## Margin comments on the incoherent transfer function of a round pupil

**The statement.** A scalar, aberration-free imaging system with a uniformly transmitting circular pupil of numerical aperture NA images at wavelength $\lambda$. For incoherent illumination, the harmonic of the mask intensity at spatial frequency $f$ reaches the image multiplied by

$$O(v)=\frac{2}{\pi}\left[\arccos v-v\sqrt{1-v^2}\right],\qquad v=\frac{f\lambda}{2\,\mathrm{NA}},\quad 0\le v\le 1,$$

and by zero for $v>1$. This factor is the optical transfer function (OTF), normalised to $O(0)=1$. The coherent amplitude transfer function for on-axis illumination is 1 up to $f=\mathrm{NA}/\lambda$ and 0 beyond.

**Conventions.** The frequency $f$ counts periods per length. The projector is a 1:1 mirror scanner with NA = 0.167, used between 365 nm and 436 nm. At magnification 1, mask and wafer share the same $f$ and the same NA. The mask is thin: tilting the illumination shifts its diffraction orders and leaves their amplitudes unchanged. Directions are given by their sine divided by NA, so the pupil edge lies at 1. A grating of pitch $p$ has $f=1/p$, and neighbouring orders are $\lambda/(p\,\mathrm{NA})=2v$ apart.

### Comment 1, at "the OTF is the pupil autocorrelation": three orders suffice

Take first a slit pupil, which limits directions to $|\xi|<1$ along one axis. Choose the pitch so that the order spacing is 2/3. The pupil is then three steps wide, and its edges lie at $\pm 3/2$ steps. At 365 nm this pitch is $p=3\lambda/(2\,\mathrm{NA})$ = 3278 nm.

Let the mask have three orders, with real amplitude transmission

$$t(x)=a_0+2a_1\cos\varphi,\qquad \varphi=2\pi x/p .$$

Light arrives from mutually incoherent source directions of equal brightness. From a direction $s$, in steps, order $k$ leaves the mask at $s+k$ and passes if $|s+k|<3/2$. The illumination tilt gives all orders a common phase factor, which drops out of the intensity. For integer $s$ the possibilities are:

| $s$ | orders passed | intensity |
|---|---|---|
| $-2$ | $+1$ | $a_1^2$ |
| $-1$ | $0,+1$ | $a_0^2+a_1^2+2a_0a_1\cos\varphi$ |
| $0$ | $-1,0,+1$ | $(a_0+2a_1\cos\varphi)^2$ |
| $+1$ | $-1,0$ | $a_0^2+a_1^2+2a_0a_1\cos\varphi$ |
| $+2$ | $-1$ | $a_1^2$ |

Every other integer $s$ gives darkness. The sum is

$$3(a_0^2+2a_1^2)+2\,(4a_0a_1\cos\varphi)+1\,(2a_1^2\cos2\varphi).$$

The mask intensity itself is

$$t^2=(a_0^2+2a_1^2)+4a_0a_1\cos\varphi+2a_1^2\cos2\varphi .$$

Harmonic by harmonic, the image is the mask intensity multiplied by 3, 2, 1. Division by the clear-field value 3, obtained with $a_0=1$ and $a_1=0$, gives the transfer factors 1, 2/3, 1/3.

The numbers 3, 2, 1 count the pupil positions that remain inside the pupil after a shift by 0, 1 or 2 steps. That count is the autocorrelation of the three-position pupil. A shift by 3 steps leaves no overlap.

### Comment 2, at "sampled source": the integers lose nothing

A real source is continuous, so replace $s$ by $s+u$ with $|u|<1/2$. If $|s+k|\le1$, then $|s+u+k|<3/2$ and the order still passes. If $|s+k|\ge2$, then $|s+u+k|>3/2$ and it is still blocked. Each row of the table therefore holds throughout a source cell one step wide, and the five rows describe a continuous source exactly.

The factors belong to $v=0,1/3,2/3$, because one step corresponds to $2v=2/3$. They lie on the line $1-v$. This is also the general slit result: two intervals of length 2, displaced by $2v$, overlap over $2-2v$, which is the fraction $1-v$ of the full length.

### Comment 3, at "overfilled pupil": how far must the source extend?

The five cells reach $5/2$ steps, or 5/3 in units of NA. A source that just fills the pupil reaches 1 and contains the middle three cells. Omitting the outer two removes $2a_1^2$ from the sum and changes no cosine term. The fringes are unchanged, but the background is lower.

Take the assumed amplitudes $a_0$ = 0.5 and $a_1$ = 0.25. Since $a_1<a_0$, both images have their extrema at $\varphi=0$ and $\varphi=\pi$. The contrast $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ is then

- five cells: $8a_0a_1/(3a_0^2+8a_1^2)$ = 0.800;
- three cells: $8a_0a_1/(3a_0^2+6a_1^2)$ = 0.889.

The just-filled pupil gives the higher contrast, so this image is not the incoherent one.

The general rule follows from the same bookkeeping. Let $S$ be 1 inside the source and 0 outside, and let $P$ do the same for the pupil. Orders $k$ and $l$ interfere with weight

$$T_{kl}=\int S(\mathbf s)\,P(\mathbf s+2v k\,\mathbf e)\,P(\mathbf s+2v l\,\mathbf e)\,d^2s ,$$

where $\mathbf e$ is the unit vector along the grating axis. Two cases matter.

- **All pairs of orders.** If $S=1$ wherever an order can enter the pupil, $S$ may be dropped. A shift of the integration variable then shows that $T_{kl}$ depends on $k-l$ alone, which is incoherent imaging. For orders up to $|k|=K$, a centred source of radius $\sigma\ge1+2vK$ is sufficient.
- **Pairs containing order zero.** For $l=0$ the factor $P(\mathbf s)$ already confines $\mathbf s$ to the pupil. Any $\sigma\ge1$ then gives the OTF value.

For a pitch of 3000 nm and orders $0,\pm1$, the first condition requires $\sigma\ge$ 1.73 at 365 nm and $\sigma\ge$ 1.87 at 436 nm. The fundamental fringe needs $\sigma\ge1$, since both of its order pairs contain order zero.

### Comment 4, at "arccos": the disc is a stack of slits

The grating shifts directions along one axis, $\xi$. A circular pupil can therefore be cut into thin strips parallel to $\xi$, each acting as a slit. The strip at height $\eta$ has half-length $w=\sqrt{1-\eta^2}$. After a displacement by $2v$, its overlap with itself has length $2(w-v)$ if $w>v$, and zero otherwise. The condition $w>v$ means $|\eta|<b$ with $b=\sqrt{1-v^2}$. The total overlap area is

$$A(v)=\int_{-b}^{b}2\left(\sqrt{1-\eta^2}-v\right)d\eta .$$

The first part is

$$2\int_{-b}^{b}\sqrt{1-\eta^2}\,d\eta=2\left[b\sqrt{1-b^2}+\arcsin b\right]=2\left[vb+\arccos v\right],$$

because $\sqrt{1-b^2}=v$ and $\arcsin b=\arccos v$. The second part is $-4vb$. Hence

$$A(v)=2\left[\arccos v-v\sqrt{1-v^2}\right].$$

Division by the pupil area $\pi$ gives $O(v)$.

A stepped pupil shows the effect of unequal strips with small integers. Stack three strips of equal height, centred on one another, with lengths of 2, 3 and 2 steps. Shifts by 0, 1, 2 and 3 steps leave overlaps of 7, 4, 1 and 0. The short strips lose their overlap first.

| $v$ | slit, three positions | stepped pupil | disc |
|---|---|---|---|
| 0 | 1 | 1 | 1 |
| 1/3 | 2/3 | 4/7 = 0.571 | 0.584 |
| 2/3 | 1/3 | 1/7 = 0.143 | 0.219 |
| 1 | 0 | 0 | 0 |

### Comment 5, at "the curve sags": slope and end point

Differentiation of the disc formula gives

$$O'(v)=-\frac{4}{\pi}\sqrt{1-v^2},\qquad O''(v)=\frac{4}{\pi}\frac{v}{\sqrt{1-v^2}} .$$

The second derivative is positive for $0<v<1$, so the curve is convex. It shares the end points $(0,1)$ and $(1,0)$ with the slit line $1-v$ and therefore lies below that line in between.

Near the cutoff put $v=1-\epsilon$. Then $\sqrt{1-v^2}\to\sqrt{2\epsilon}$, and integration of the slope from the cutoff gives

$$O\to\frac{8\sqrt2}{3\pi}\,\epsilon^{3/2}.$$

The slit reaches zero with finite slope, whereas the disc reaches it with zero slope.

Convexity between the shared end points puts the disc curve below the slit line, as the plot of both transfer factors against $v$ shows. The cutoff law, with $\epsilon=1-v$, is drawn over the whole range: it merges with the disc curve towards $v=1$ and runs above it at lower frequencies.

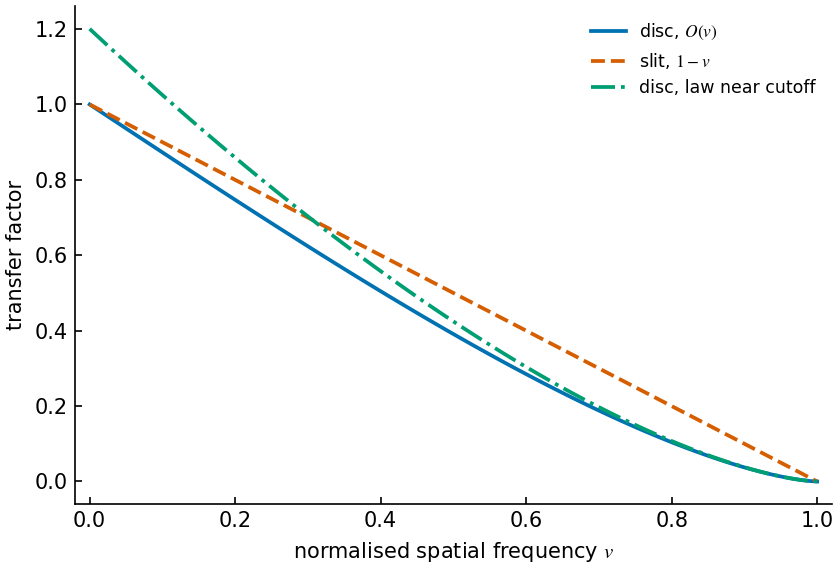

### Comment 6, at "twice the coherent cutoff": twice what?

The coherent function multiplies amplitudes, while the OTF multiplies intensity harmonics. The row $s=0$ of the table separates the two. It is the coherent on-axis image, and all three amplitude orders pass with factor 1. Its intensity nevertheless contains $\cos2\varphi$, at twice the highest amplitude frequency present.

The same holds for the disc. An intensity harmonic is the difference of two passed directions, and two points of a disc of radius 1 are at most 2 apart. Coherent and incoherent images thus share the intensity band limit $2\,\mathrm{NA}/\lambda$.

The difference appears in the smallest pitch whose fundamental is imaged. On-axis coherent light needs the first order inside the pupil, hence $p>\lambda/\mathrm{NA}$, which is 2186 nm at 365 nm. With the incoherent source, tilted directions can bring orders 0 and 1 to opposite sides of the pupil. The condition becomes $p>\lambda/(2\,\mathrm{NA})$, or 1093 nm.

### Comment 7, at "Fourier transform of the point image": a check on the scale of $v$

The field of a point image at radius $\rho$ is proportional to $2J_1(r)/r$, with $r=2\pi\,\mathrm{NA}\,\rho/\lambda$, because it is the Fourier transform of a uniform disc. Its square is the incoherent point image. The convolution theorem makes this square the transform of the pupil autocorrelation:

$$\left[\frac{2J_1(r)}{r}\right]^2=8\int_0^1 O(v)\,J_0(2vr)\,v\,dv .$$

The argument $2vr$ is $2\pi f\rho$. The prefactor 8 makes both sides 1 at $r=0$, since $\int_0^1O(v)\,v\,dv=1/8$. A misplaced factor of two in $v$ would break this identity.

### Comment 8, at "a single $\lambda$": two ends of the band

Let the mirrors form aberration-free images in the same plane at both wavelengths, and let their exposures add. Give the 365 nm light an assumed share 0.5 of the clear-field exposure and the 436 nm light the rest. For a mask with the same order amplitudes at both wavelengths, the fundamental is multiplied by the weighted mean of the two OTF values.

| pitch | $v$ at 365 nm | $v$ at 436 nm | OTF at 365 nm | OTF at 436 nm | weighted mean |
|---|---|---|---|---|---|
| 3000 nm | 0.364 | 0.435 | 0.547 | 0.464 | 0.505 |
| 1200 nm | 0.911 | 1.09 | 0.0316 | 0 | 0.0158 |

The finer pitch lies between the two cutoff periods, 1093 nm and 1305 nm. The longer wavelength therefore adds background and no fringe. The two-wavelength transfer function reaches zero at the cutoff of the shorter wavelength.